\section*{Effective permittivity of a low-$k$ line with damaged sidewalls}

\subsection*{1. Premises and conventions}

A dielectric line fills the space between two parallel metal lines. Its width $w$ runs along the horizontal axis $x$, its length $L$ along $y$ and its height $H$ along the vertical axis $z$. It occupies the region $\Omega$ given by $0<x<w$, $0<y<L$, $0<z<H$. Units are SI; $\varepsilon_0$ is the vacuum permittivity and $k$ a relative permittivity.

\begin{description}
\item[P1 (electrodes).] The sidewalls $x=0$ and $x=w$ touch ideal conductors, held at the static potentials $V>0$ and $0$.
\item[P2 (dielectric).] The line is a linear, isotropic insulator without free charge in its volume or on its internal interfaces. Its permittivity $k(x)$ is piecewise smooth, lies between positive bounds, and does not depend on $y$ or $z$.
\item[P3 (no fringing).] No electric flux crosses the top, the bottom or the two end faces of $\Omega$.
\item[P4 (damage).] Plasma damage is modelled as a change of permittivity at fixed geometry. A point within the distance $d$ of either sidewall has the permittivity $k_d$, whether it lies within reach of one wall or of both. Every other point keeps the value $k_0$, with $k_d>k_0$.
\end{description}

Let $Q$ be the charge on the electrode face $x=0$, and $C=Q/V$ the capacitance. The effective permittivity is defined by
\begin{equation}
C=\varepsilon_0 k_{\mathrm{eff}}\,\frac{LH}{w}.
\label{eq:def}
\end{equation}
The task is to find $k_{\mathrm{eff}}$ in terms of $w$, $d$, $k_0$ and $k_d$.

\subsection*{2. Field in the line}

The static field derives from a potential $\phi$. With P2, the constitutive relation and Gauss's law read
\begin{equation}
\mathbf E=-\nabla\phi,\qquad
\mathbf D=\varepsilon_0 k(x)\,\mathbf E,\qquad
\nabla\cdot\mathbf D=0 .
\label{eq:field}
\end{equation}
At a plane where $k$ jumps, $\phi$ is continuous because the field is finite. Gauss's law for a thin pillbox across that plane, which encloses no free charge, makes $D_x$ continuous as well.

Try a potential $\phi(x)$ that is independent of $y$ and $z$. The field is then horizontal, $D_y=D_z=0$, and P3 is met. Equation~\eqref{eq:field} reduces to $\mathrm dD_x/\mathrm dx=0$ within each layer. Continuity at the interfaces gives $D_x$ one value $D$ across the whole width, so that
\begin{equation}
E_x(x)=\frac{D}{\varepsilon_0 k(x)} .
\label{eq:E}
\end{equation}
The electrode potentials of P1 fix this constant:
\begin{equation}
V=\phi(0)-\phi(w)=\int_0^w E_x\,\mathrm dx
=\frac{D}{\varepsilon_0}\int_0^w\frac{\mathrm dx}{k(x)} .
\label{eq:V}
\end{equation}

The trial potential thus satisfies every condition. To show that it is the unique solution, let $u$ be the difference of two solutions. Then $\nabla\cdot(k\nabla u)=0$, and hence $\nabla\cdot(uk\nabla u)=k|\nabla u|^2$. Apply the divergence theorem to each layer and add the results. The interface terms cancel, since $u$ and $k\,\partial u/\partial x$ are continuous. With $n$ the outward normal,
\begin{equation}
\int_\Omega k\,|\nabla u|^2\,\mathrm d^3r
=\oint_{\partial\Omega}u\,k\,\frac{\partial u}{\partial n}\,\mathrm dS=0 .
\label{eq:unique}
\end{equation}
The surface integral vanishes because $u=0$ on the electrodes (P1) and $\partial u/\partial n=0$ on the other four faces (P3). As $k>0$, the gradient of $u$ is zero. So $u$ is constant, and the constant is its value on the electrodes, zero.

\subsection*{3. Capacitance and effective permittivity}

The field inside an ideal conductor is zero. A pillbox across the face $x=0$ therefore gives the surface charge density $D$, and $Q=DLH$. Dividing by $V$ from Eq.~\eqref{eq:V},
\begin{equation}
C=\frac{\varepsilon_0LH}{\displaystyle\int_0^w \mathrm dx/k(x)} .
\label{eq:C}
\end{equation}
Comparison with the definition~\eqref{eq:def} yields
\begin{equation}
\frac{1}{k_{\mathrm{eff}}}=\frac1w\int_0^w\frac{\mathrm dx}{k(x)} .
\label{eq:harm}
\end{equation}
The effective permittivity is the harmonic mean of $k(x)$ over the width. For a uniform line it equals the permittivity of the filling. Equation~\eqref{eq:harm} rests on P1--P3 and holds for any profile allowed by P2.

Now use P4 with $0\le 2d\le w$. The line consists of a damaged layer of thickness $d$, an undamaged core of thickness $w-2d$, and a second damaged layer. The integral splits into three parts:
\begin{equation}
\int_0^w\frac{\mathrm dx}{k}
=\int_0^d\frac{\mathrm dx}{k_d}
+\int_d^{w-d}\frac{\mathrm dx}{k_0}
+\int_{w-d}^w\frac{\mathrm dx}{k_d}
=\frac{w-2d}{k_0}+\frac{2d}{k_d} .
\label{eq:split}
\end{equation}
Insertion in Eq.~\eqref{eq:harm} gives the result:
\begin{equation}
\boxed{\,k_{\mathrm{eff}}=\frac{w}{\dfrac{w-2d}{k_0}+\dfrac{2d}{k_d}}\,},
\qquad 0\le 2d\le w .
\label{eq:main}
\end{equation}
Its range of validity is P1--P4 together with the stated inequality. By Eqs.~\eqref{eq:C} and~\eqref{eq:split}, $1/C$ is the sum of three terms of the form thickness$/(\varepsilon_0kLH)$: the three layers are capacitors in series.

Introduce the damaged fraction $f=2d/w$ and the permittivity step $\Delta=k_d-k_0>0$. Then
\begin{equation}
\frac{1}{k_{\mathrm{eff}}}=\frac{1-f}{k_0}+\frac{f}{k_d},
\qquad
k_{\mathrm{eff}}=\frac{k_0k_d}{k_d-f\Delta} .
\label{eq:f}
\end{equation}
The height and length have dropped out, and $d$ and $w$ enter through their ratio. Within this range, halving the width at fixed damage depth has the same effect on $k_{\mathrm{eff}}$ as doubling the depth at fixed width.

\subsection*{4. Division of field, voltage and energy}

From $Q=DLH=CV$ and Eq.~\eqref{eq:def}, $D=\varepsilon_0k_{\mathrm{eff}}V/w$. Equation~\eqref{eq:E} then gives the fields in the core and in the damaged layers:
\begin{equation}
E_0=\frac{k_{\mathrm{eff}}}{k_0}\,\frac Vw,
\qquad
E_d=\frac{k_{\mathrm{eff}}}{k_d}\,\frac Vw .
\label{eq:fields}
\end{equation}
Their ratio is $E_0/E_d=k_d/k_0$, so the core carries the larger field. The two damaged layers together take the voltage share
\begin{equation}
\eta=\frac{2dE_d}{V}=\frac{fk_0}{k_d-f\Delta} .
\label{eq:eta}
\end{equation}

The stored energy $U$ is the volume integral of $\varepsilon_0kE_x^2/2$. With Eqs.~\eqref{eq:fields} and~\eqref{eq:main},
\begin{equation}
\begin{aligned}
U&=\frac{\varepsilon_0LH}{2}\left[k_0E_0^2\,(w-2d)+k_dE_d^2\,2d\right]\\
&=\frac{\varepsilon_0LH}{2}\,\frac{k_{\mathrm{eff}}^2V^2}{w^2}
\left[\frac{w-2d}{k_0}+\frac{2d}{k_d}\right]
=\frac12\,CV^2 .
\end{aligned}
\label{eq:U}
\end{equation}
A definition of $k_{\mathrm{eff}}$ through the energy therefore agrees with the definition through the charge. The second term in the bracket makes up the fraction $fk_{\mathrm{eff}}/k_d=\eta$ of the total, so $\eta$ is also the energy share of the damaged layers.

\subsection*{5. Dependence on the damaged fraction}

For $0\le f\le1$ the denominator in Eq.~\eqref{eq:f} obeys $k_d-f\Delta\ge k_0>0$. Differentiation gives
\begin{equation}
\frac{\mathrm dk_{\mathrm{eff}}}{\mathrm df}
=\frac{k_0k_d\,\Delta}{(k_d-f\Delta)^2}>0,
\qquad
\frac{\mathrm d^2k_{\mathrm{eff}}}{\mathrm df^2}
=\frac{2k_0k_d\,\Delta^2}{(k_d-f\Delta)^3}>0 .
\label{eq:deriv}
\end{equation}
Thus $k_{\mathrm{eff}}$ rises monotonically and convexly from $k_0$ at $f=0$ to $k_d$ at $f=1$. At fixed width $\mathrm df/\mathrm dd=2/w$, and the one-sided slopes at the two ends of the range are
\begin{equation}
s_0=\left.\frac{\partial k_{\mathrm{eff}}}{\partial d}\right|_{f\to0}
=\frac{2\Delta}{w}\,\frac{k_0}{k_d},
\qquad
s_1=\left.\frac{\partial k_{\mathrm{eff}}}{\partial d}\right|_{f\to1}
=\frac{2\Delta}{w}\,\frac{k_d}{k_0} .
\label{eq:slopes}
\end{equation}
The last increment of damage raises $k_{\mathrm{eff}}$ by $(k_d/k_0)^2$ times as much as an equal first increment.

The volume average of the permittivity is $\bar k=k_0+f\Delta$. Since $(k_0+f\Delta)(k_d-f\Delta)=k_0k_d+f(1-f)\Delta^2$, subtraction of Eq.~\eqref{eq:f} leaves
\begin{equation}
\bar k-k_{\mathrm{eff}}=\frac{f(1-f)\,\Delta^2}{k_d-f\Delta}\ge0 .
\label{eq:mean}
\end{equation}
The volume average overestimates $k_{\mathrm{eff}}$ for a partly damaged line and coincides with it at $f=0$ and $f=1$.

Let an upper limit $k_*$ be prescribed, with $k_0\le k_*<k_d$. Setting $k_{\mathrm{eff}}=k_*$ in Eq.~\eqref{eq:f} gives $f\Delta=k_d(1-k_0/k_*)$. By monotonicity, $k_{\mathrm{eff}}\le k_*$ is equivalent to
\begin{equation}
d\le\frac w2\,\frac{k_d\,(k_*-k_0)}{k_*\,\Delta} .
\label{eq:budget}
\end{equation}
The permitted damage depth is proportional to the width. For $k_*=(k_0+k_d)/2$, halfway through the total rise, the limiting depth is
\begin{equation}
d_{1/2}=\frac w2\,\frac{k_d}{k_0+k_d} .
\label{eq:half}
\end{equation}

\subsection*{6. The fully damaged line}

At $2d=w$ the two damage fronts meet on the midplane. The core term in Eq.~\eqref{eq:main} vanishes, and
\begin{equation}
k_{\mathrm{eff}}=k_d,\qquad E_d=\frac Vw,\qquad \eta=1 .
\label{eq:full}
\end{equation}
The starting permittivity $k_0$ no longer appears. As the core shrinks to zero thickness, its field tends to the finite value $(k_d/k_0)V/w$, so the voltage $(w-2d)E_0$ across it tends to zero.

For $2d>w$, Eq.~\eqref{eq:split} does not apply, because its two damaged intervals overlap and its core thickness is negative. By P4 the whole line then has the permittivity $k_d$, and Eq.~\eqref{eq:harm} again gives $k_{\mathrm{eff}}=k_d$. Equation~\eqref{eq:f} therefore covers all depths if $f$ is taken as
\begin{equation}
f=\min\!\left(1,\frac{2d}{w}\right).
\label{eq:clamp}
\end{equation}
As a function of $d$, $k_{\mathrm{eff}}$ is continuous at $d=w/2$, while its slope drops from $s_1$ to zero.

Consider a set of lines of different widths that share $d$, $k_0$ and $k_d$. Equations~\eqref{eq:f} and~\eqref{eq:clamp} give
\begin{equation}
\frac{1}{k_{\mathrm{eff}}}=
\begin{cases}
\dfrac1{k_0}-\dfrac Sw, & w\ge2d,\\[2ex]
\dfrac1{k_d}, & w\le2d,
\end{cases}
\qquad S=\frac{2d\,\Delta}{k_0k_d} .
\label{eq:widths}
\end{equation}
Lines that retain a core determine $k_0$ and $S$, as the intercept and the negative slope of $1/k_{\mathrm{eff}}$ against $1/w$. They do not separate $d$ from $k_d$, since both enter through $S$. A fully damaged line supplies $k_d$, and the depth follows as $d=Sk_0k_d/(2\Delta)$.

The value $k_{\mathrm{eff}}=k_d$ at $2d=w$ depends on the step profile of P4. Replace that profile by a linear ramp, $k(x)=k_d-\Delta\,x/d$ for $0\le x\le d$, mirrored at the other wall. Each ramp contributes
\begin{equation}
\int_0^d\frac{\mathrm dx}{k_d-\Delta\,x/d}=\frac d\Delta\,\ln\frac{k_d}{k_0}
\label{eq:rampint}
\end{equation}
to the integral in Eq.~\eqref{eq:harm}. When the two ramps meet, $2d=w$, the result is
\begin{equation}
k_{\mathrm{ramp}}=\frac{\Delta}{\ln(k_d/k_0)} .
\label{eq:ramp}
\end{equation}
This is smaller than $k_d$, because $1/k(x)>1/k_d$ throughout the interior.

\subsection*{7. Numerical illustration}

Take a line of width $w=15$~nm at $V=0.75$~V, fully damaged with $2d=w$, so that $d=7.5$~nm. The line is a model system with the assumed permittivities $k_0=2.5$ and $k_d=4.0$ and the assumed height $H=30$~nm. The results below belong to this model.

The core thickness is zero, and Eq.~\eqref{eq:main} gives
\begin{equation}
k_{\mathrm{eff}}=\frac{w}{0+w/k_d}=k_d=4.0 .
\label{eq:number}
\end{equation}
By Eq.~\eqref{eq:def}, the capacitance per unit length is
\begin{equation}
\frac CL=\varepsilon_0k_{\mathrm{eff}}\,\frac Hw=70.8~\mathrm{pF/m},
\label{eq:CL}
\end{equation}
against 44.3~pF/m for the same line without damage. The field is uniform, $E_d=V/w=50$~mV/nm, and equal to that of the undamaged line. At this fixed voltage the charge and the stored energy rise with the capacitance, by $k_d/k_0-1$, or 60\,\%.

Half of this rise is reached at the depth $d_{1/2}=4.62$~nm, Eq.~\eqref{eq:half}, which is more than half the distance from the wall to the midplane. The slope of $k_{\mathrm{eff}}$ with depth, Eq.~\eqref{eq:slopes}, grows from $s_0=0.125$~nm$^{-1}$ at the onset of damage to $s_1=0.320$~nm$^{-1}$ just before the fronts meet. Any depth beyond 7.5~nm leaves $k_{\mathrm{eff}}$ at 4.0.

How does the line pass from $k_0$ to $k_d$ as the damage deepens? The plot shows $k_{\mathrm{eff}}$ and the volume average $\bar k$ against $d$ at fixed $w=15$~nm, $k_0=2.5$ and $k_d=4.0$. While a core remains, $k_{\mathrm{eff}}$ bends below the straight line of $\bar k$ and reaches the halfway value only at $d_{1/2}=4.62$~nm instead of $w/4=3.75$~nm; it is steepest just before the fronts meet, and from there on both curves stay at $k_d$.

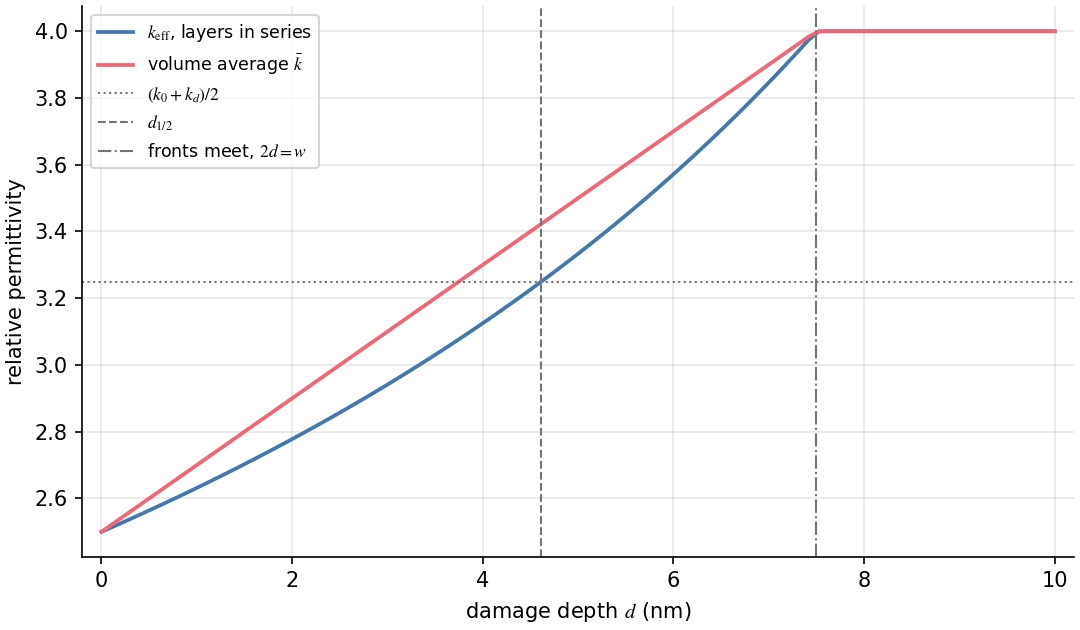

